\section*{MBAR: estimating equations and asymptotic covariance}

\subsection*{1. Premises and conventions}

States $k=1,\dots,K$ share one configuration space. State $k$ has a reduced potential $u_k(x)$, finite at every $x$, and
\begin{equation}
Z_k=\int e^{-u_k(x)}\,dx<\infty,\qquad f_k=-\ln Z_k,\qquad p_k(x)=e^{f_k-u_k(x)} .
\label{eq:def}
\end{equation}

\begin{itemize}
\item State $k$ supplies $N_k\ge 1$ independent draws from $p_k$. The $N_k$ are fixed in advance and $N=\sum_k N_k$.
\item The pooled draws are $x_1,\dots,x_N$, and $k_n$ is the state that supplied $x_n$.
\item Large-sample statements mean $N\to\infty$ at fixed ratios $N_k/N>0$.
\item $D=\mathrm{diag}(N_1,\dots,N_K)$. $\mathbf 1$ is a column of ones of the length required.
\item True values carry a superscript $0$, estimates a hat.
\end{itemize}

\subsection*{2. Objective function}

Suppose a label $k$ is chosen with probability $N_k/N$ and $x$ is then drawn from $p_k$. Bayes' theorem gives the probability of the label at known $x$:
\begin{equation}
P_k(x;f)=\frac{N_k e^{f_k-u_k(x)}}{\sum_l N_l e^{f_l-u_l(x)}} .
\label{eq:P}
\end{equation}
Take the negative logarithm of the product of these probabilities over the pool as objective. Up to terms independent of $f$,
\begin{equation}
\ell(f)=\sum_{n=1}^N\ln\sum_l N_l e^{f_l-u_l(x_n)}-\sum_k N_k f_k .
\label{eq:ell}
\end{equation}
The random labels serve to motivate $\ell$. The error analysis below uses the fixed $N_k$ of the premises.

Define the weights
\begin{equation}
W_{ni}=\frac{e^{f_i-u_i(x_n)}}{\sum_l N_l e^{f_l-u_l(x_n)}},\qquad P_{ni}=N_iW_{ni},\qquad \sum_i N_iW_{ni}=1 .
\label{eq:W}
\end{equation}
Differentiating \eqref{eq:ell} gives the gradient
\begin{equation}
g_i=\frac{\partial\ell}{\partial f_i}=N_i\Big(\sum_n W_{ni}-1\Big).
\label{eq:grad}
\end{equation}
Setting $g_i=0$ and taking $e^{f_i}$ out of the sum gives the MBAR equations:
\begin{equation}
\boxed{\;\hat f_i=-\ln\sum_{n=1}^N\frac{e^{-u_i(x_n)}}{\sum_k N_k e^{\hat f_k-u_k(x_n)}}\;}
\label{eq:mbar}
\end{equation}

\subsection*{3. Convexity, existence, uniqueness}

From $\partial P_{ni}/\partial f_j=P_{ni}(\delta_{ij}-P_{nj})$,
\begin{equation}
H_{ij}=\frac{\partial^2\ell}{\partial f_i\partial f_j}=\sum_n\left(\delta_{ij}P_{ni}-P_{ni}P_{nj}\right).
\label{eq:hess}
\end{equation}
For any vector $v$,
\begin{equation}
v^{\mathsf T}Hv=\sum_n\Big[\sum_iP_{ni}v_i^2-\Big(\sum_iP_{ni}v_i\Big)^2\Big]\ge 0 ,
\label{eq:convex}
\end{equation}
because each bracket is the variance of $v_i$ under the probabilities $P_{ni}$. Hence $\ell$ is convex. All $P_{ni}$ are positive, so the sum vanishes if and only if $v$ is constant.

A common shift $f\to f+t\mathbf 1$ changes $\ell$ by $Nt-Nt=0$. Fix it by $f_1=f_1^0$; differences $f_i-f_j$ do not depend on this choice.

Existence follows from the slope at large distance:
\begin{equation}
\lim_{t\to\infty}\frac{\ell(f+tv)}{t}=\sum_n\left(\max_l v_l-v_{k_n}\right).
\label{eq:slope}
\end{equation}
If $v$ is not constant, some state has $v_k<\max_l v_l$, and it supplied at least one draw. The slope is then positive. A finite convex function with positive slope at infinity in every direction has a minimum. By \eqref{eq:convex} it is unique once the shift is fixed. Thus \eqref{eq:mbar} determines all free-energy differences.

\subsection*{4. Mean and covariance of the gradient}

At $f=f^0$ write
\begin{equation}
w_i(x)=\frac{p_i(x)}{\sum_lN_lp_l(x)},\qquad
O_{ij}=\int\frac{p_i(x)p_j(x)}{\sum_lN_lp_l(x)}\,dx .
\label{eq:O}
\end{equation}
Let $\langle\cdot\rangle_k$ be the average over $p_k$. Three identities follow by inserting the definitions:
\begin{align}
\sum_kN_k\langle w_i\rangle_k&=\int p_i\,dx=1, \label{eq:id1}\\
\langle w_i\rangle_k&=O_{ki}, \label{eq:id2}\\
\sum_kN_k\langle w_iw_j\rangle_k&=O_{ij}. \label{eq:id3}
\end{align}
By \eqref{eq:id1}, $g(f^0)$ has mean zero. The draws are independent, so covariances add state by state:
\begin{equation}
\mathrm{cov}\Big(\sum_nw_i(x_n),\sum_nw_j(x_n)\Big)
=\sum_kN_k\left[\langle w_iw_j\rangle_k-\langle w_i\rangle_k\langle w_j\rangle_k\right]
=(O-ODO)_{ij}.
\label{eq:covw}
\end{equation}
Multiplying by $N_iN_j$ gives the gradient covariance
\begin{equation}
S=DOD-DODOD .
\label{eq:S1}
\end{equation}
The mean of the Hessian at $f^0$ follows from \eqref{eq:hess}, \eqref{eq:id1} and \eqref{eq:id3}:
\begin{equation}
A=\langle H(f^0)\rangle=D-DOD .
\label{eq:A}
\end{equation}
Insert $DOD=D-A$ in \eqref{eq:S1}:
\begin{equation}
S=(D-A)-(D-A)D^{-1}(D-A)=A-AD^{-1}A .
\label{eq:S2}
\end{equation}

\subsection*{5. Error of the estimate}

\textbf{Consistency.} Each summand of $[\ell(f)-\ell(f^0)]/N$ is bounded at fixed $f$, since the logarithm of the ratio of the two inner sums lies between $\min_l(f_l-f_l^0)$ and $\max_l(f_l-f_l^0)$. The law of large numbers gives a convex limit. Its gradient vanishes at $f^0$, and its Hessian there is $A/N$, whose null space is the constant vectors by the averaged form of \eqref{eq:convex}. The limit therefore has the unique minimum $f^0$ at fixed shift. Pointwise convergence of convex functions is uniform on bounded sets, so $\hat f\to f^0$.

\textbf{Linearisation.} Let $\delta=\hat f-f^0$. Since $g(\hat f)=0$,
\begin{equation}
0=g(f^0)+\bar H\delta,\qquad \bar H=\int_0^1H(f^0+t\delta)\,dt .
\label{eq:lin}
\end{equation}
The summands of $H$ are bounded and have bounded derivatives in $f$, so $\bar H/N$ and $A/N$ have the same limit. The summands of $g$ are bounded too, so the central limit theorem makes $g(f^0)/\sqrt N$ normal in the limit. Hence $\delta$ is of order $N^{-1/2}$.

\textbf{Contrasts.} Let $c$ satisfy $\mathbf 1^{\mathsf T}c=0$. For $f_i-f_j$ it has entries $+1$ at $i$ and $-1$ at $j$. $A$ is symmetric with null space spanned by $\mathbf 1$, so $c=Ab$ has a solution $b$. To leading order
\begin{equation}
c^{\mathsf T}\delta=b^{\mathsf T}A\delta=-b^{\mathsf T}g(f^0),
\label{eq:infl}
\end{equation}
and with \eqref{eq:S2}
\begin{equation}
\mathrm{var}(c^{\mathsf T}\hat f)=b^{\mathsf T}Sb=b^{\mathsf T}Ab-c^{\mathsf T}D^{-1}c .
\label{eq:var}
\end{equation}
For any $\gamma>0$ the matrix $A+\gamma\mathbf 1\mathbf 1^{\mathsf T}$ is positive definite. Choose $b$ with $\mathbf 1^{\mathsf T}b=0$, which a constant shift achieves. Then $(A+\gamma\mathbf 1\mathbf 1^{\mathsf T})b=c$, and
\begin{equation}
\mathrm{var}(c^{\mathsf T}\hat f)=c^{\mathsf T}\left(A+\gamma\mathbf 1\mathbf 1^{\mathsf T}\right)^{-1}c-c^{\mathsf T}D^{-1}c .
\label{eq:work}
\end{equation}

\subsection*{6. Form in terms of the weight matrix}

By \eqref{eq:id3}, $O_{ij}$ is the mean of $\sum_nw_i(x_n)w_j(x_n)$. Its consistent estimate is $W^{\mathsf T}W$, with $W$ the $N\times K$ matrix of weights at $\hat f$. Thus $A$ is estimated by
\begin{equation}
\hat A=D-DW^{\mathsf T}WD ,
\label{eq:Ahat}
\end{equation}
which is also the Hessian \eqref{eq:hess} at the minimum, because there $\sum_nW_{ni}=1$.

Set $V=WD^{1/2}$, so that
\begin{equation}
\hat A=D^{1/2}(I-V^{\mathsf T}V)D^{1/2},\qquad WDW^{\mathsf T}=VV^{\mathsf T}.
\label{eq:V}
\end{equation}
Let $e_r$ be orthonormal eigenvectors of $V^{\mathsf T}V$ with eigenvalues $\sigma_r^2$. Since $\hat A$ is positive semidefinite with null space spanned by $\mathbf 1$, all $\sigma_r^2\le1$, and the value 1 occurs once, with $e_1=D^{1/2}\mathbf 1/\sqrt N$.

For $\sigma_r>0$ the vector $Ve_r/\sigma_r$ is a unit eigenvector of $I-VV^{\mathsf T}$ with eigenvalue $1-\sigma_r^2$. The Moore--Penrose inverse, marked $+$, inverts nonzero eigenvalues and leaves zeros. Therefore
\begin{equation}
V^{\mathsf T}(I-VV^{\mathsf T})^{+}V=\sum_{r\ne1}\frac{\sigma_r^2}{1-\sigma_r^2}\,e_re_r^{\mathsf T}
=(I-V^{\mathsf T}V)^{+}-I+e_1e_1^{\mathsf T},
\label{eq:svd}
\end{equation}
where the last step uses $\sigma^2/(1-\sigma^2)=1/(1-\sigma^2)-1$. Multiply by $D^{-1/2}$ on both sides and define
\begin{equation}
\Theta=W^{\mathsf T}\left(I-WDW^{\mathsf T}\right)^{+}W
=G-D^{-1}+\frac{\mathbf 1\mathbf 1^{\mathsf T}}{N},\quad
G=D^{-1/2}(I-V^{\mathsf T}V)^{+}D^{-1/2}.
\label{eq:theta}
\end{equation}
From \eqref{eq:V}, $\hat AG\hat A=\hat A$. With $c=\hat Ab$ and $\mathbf 1^{\mathsf T}c=0$,
\begin{equation}
c^{\mathsf T}\Theta c=b^{\mathsf T}\hat AG\hat Ab-c^{\mathsf T}D^{-1}c=b^{\mathsf T}\hat Ab-c^{\mathsf T}D^{-1}c ,
\label{eq:match}
\end{equation}
which is \eqref{eq:var} with $A$ replaced by its estimate. For the contrast $f_i-f_j$,
\begin{equation}
\boxed{\;\mathrm{var}(\hat f_i-\hat f_j)=\Theta_{ii}+\Theta_{jj}-2\Theta_{ij}\;}
\label{eq:final}
\end{equation}
The term $\mathbf 1\mathbf 1^{\mathsf T}/N$ cancels in every contrast, so a single $\Theta_{ii}$ is not the variance of $\hat f_i$ at fixed $f_1$.

\subsection*{7. Two states: BAR}

Let $K=2$, $\Delta f=f_2-f_1$, $\Delta u=u_2-u_1$, $M=\ln(N_1/N_2)$. Then
\begin{equation}
P_2(x)=\frac{1}{1+e^{M+\Delta u(x)-\Delta f}},\qquad P_1=1-P_2 .
\label{eq:fermi}
\end{equation}
The condition $\sum_nP_{n2}=N_2$, with the draws of state 2 moved to the right, reads
\begin{equation}
\sum_{n:\,k_n=1}\frac{1}{1+e^{M+\Delta u(x_n)-\Delta f}}
=\sum_{n:\,k_n=2}\frac{1}{1+e^{-M-\Delta u(x_n)+\Delta f}} ,
\label{eq:bar}
\end{equation}
the BAR equation. With $s=\sum_nP_{n1}P_{n2}$, \eqref{eq:hess} gives $\hat A=s\,cc^{\mathsf T}$ for $c=(-1,1)^{\mathsf T}$. Since $c^{\mathsf T}c=2$, $b=c/(2s)$ solves $\hat Ab=c$, and $b^{\mathsf T}\hat Ab=1/s$. Hence
\begin{equation}
\mathrm{var}(\Delta\hat f)=\frac1s-\frac1{N_1}-\frac1{N_2}.
\label{eq:barvar}
\end{equation}

\subsection*{8. Illustration: a temperature ladder for a model of bcc Ti}

\textbf{Model.} A periodic cell of an assumed 54 atoms on bcc sites stands for bcc Ti. Assume a classical harmonic potential energy $U$ at fixed volume, the same at all temperatures, with its minimum as zero and the centre of mass fixed. There are $\nu=3(n_{\rm at}-1)=159$ modes with positive force constants. The results belong to this model.

The ladder is $T_1,\dots,T_4=1200,\ 1400,\ 1650,\ 1900$ K, with $u_k=\beta_kU$ and $\beta_k=1/(k_{\rm B}T_k)$. Each temperature supplies $N_k=n_s=1000$ independent configurations.

\textbf{Energy distribution.} The volume of configuration space with energy below $U$ scales as $U^{m}$, $m=\nu/2=79.5$. The density of states is therefore proportional to $U^{m-1}$, and $Z_k\propto\beta_k^{-m}$. The differences to be estimated are
\begin{equation}
f_k-f_1=m\ln\frac{\beta_k}{\beta_1}=-m\ln\frac{T_k}{T_1}.
\label{eq:df}
\end{equation}
In the scaled energy $y=\beta_1U/m$, with $\tau_k=T_1/T_k$, the densities are
\begin{equation}
\rho_k(y)=\frac{(m\tau_k)^m}{\Gamma(m)}\,y^{m-1}e^{-m\tau_ky}.
\label{eq:rho}
\end{equation}

The plot below shows these densities at the four ladder temperatures for the cell of 54 atoms. Neighbouring densities overlap substantially, whereas those at $T_1$ and $T_4$ share only their tails. The two intermediate densities bridge the region between them.

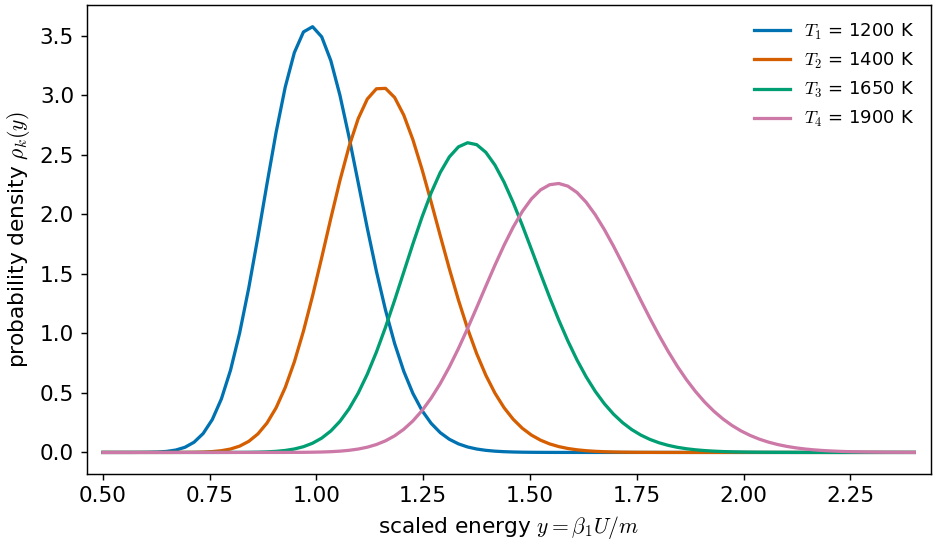

\textbf{Overlap matrix.} The ratio in \eqref{eq:O} depends on $x$ through $U$ alone, so the integral reduces to one over $y$. For equal $N_k$, $O=\omega/n_s$ with
\begin{equation}
\omega_{ij}=\int_0^\infty\frac{\rho_i\rho_j}{\sum_{l=1}^4\rho_l}\,dy .
\label{eq:omega}
\end{equation}
Quadrature runs over $0.3<y<3.5$. It gives, for example, $\omega_{12}=0.291$ and $\omega_{14}=0.00627$. Equation \eqref{eq:work} with $\gamma=n_s/4$ becomes
\begin{equation}
\mathrm{var}(\hat f_k-\hat f_1)=\frac{1}{n_s}\left[c^{\mathsf T}\left(I-\omega+\tfrac14\mathbf 1\mathbf 1^{\mathsf T}\right)^{-1}c-2\right].
\label{eq:ladder}
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$T_k$ (K) & $f_k-f_1$ & standard error \\ \hline
1400 & $-12.3$ & 0.0304 \\
1650 & $-25.3$ & 0.0536 \\
1900 & $-36.5$ & 0.0682
\end{tabular}
\end{center}

\textbf{Energy units.} The configurational free energy is $F_k=k_{\rm B}T_kf_k$, so
\begin{equation}
F_4-\frac{T_4}{T_1}F_1=k_{\rm B}T_4\,(f_4-f_1).
\label{eq:F}
\end{equation}
The standard error of the right side is 0.207 meV per atom.

\textbf{Value of the intermediate temperatures.} Spend the same $4n_s$ draws on $T_1$ and $T_4$ alone, $2n_s$ each. Then $s$ in \eqref{eq:barvar} has the mean $2n_s\omega'$ with $\omega'=\int\rho_1\rho_4/(\rho_1+\rho_4)\,dy=0.0310$, and the asymptotic standard error of $\hat f_4-\hat f_1$ is
\begin{equation}
\sqrt{\frac{1}{2n_s}\left(\frac1{\omega'}-2\right)}=0.123.
\label{eq:ends}
\end{equation}
This is 1.80 times the ladder value: at equal total number of draws, the two intermediate temperatures reduce the error in this model.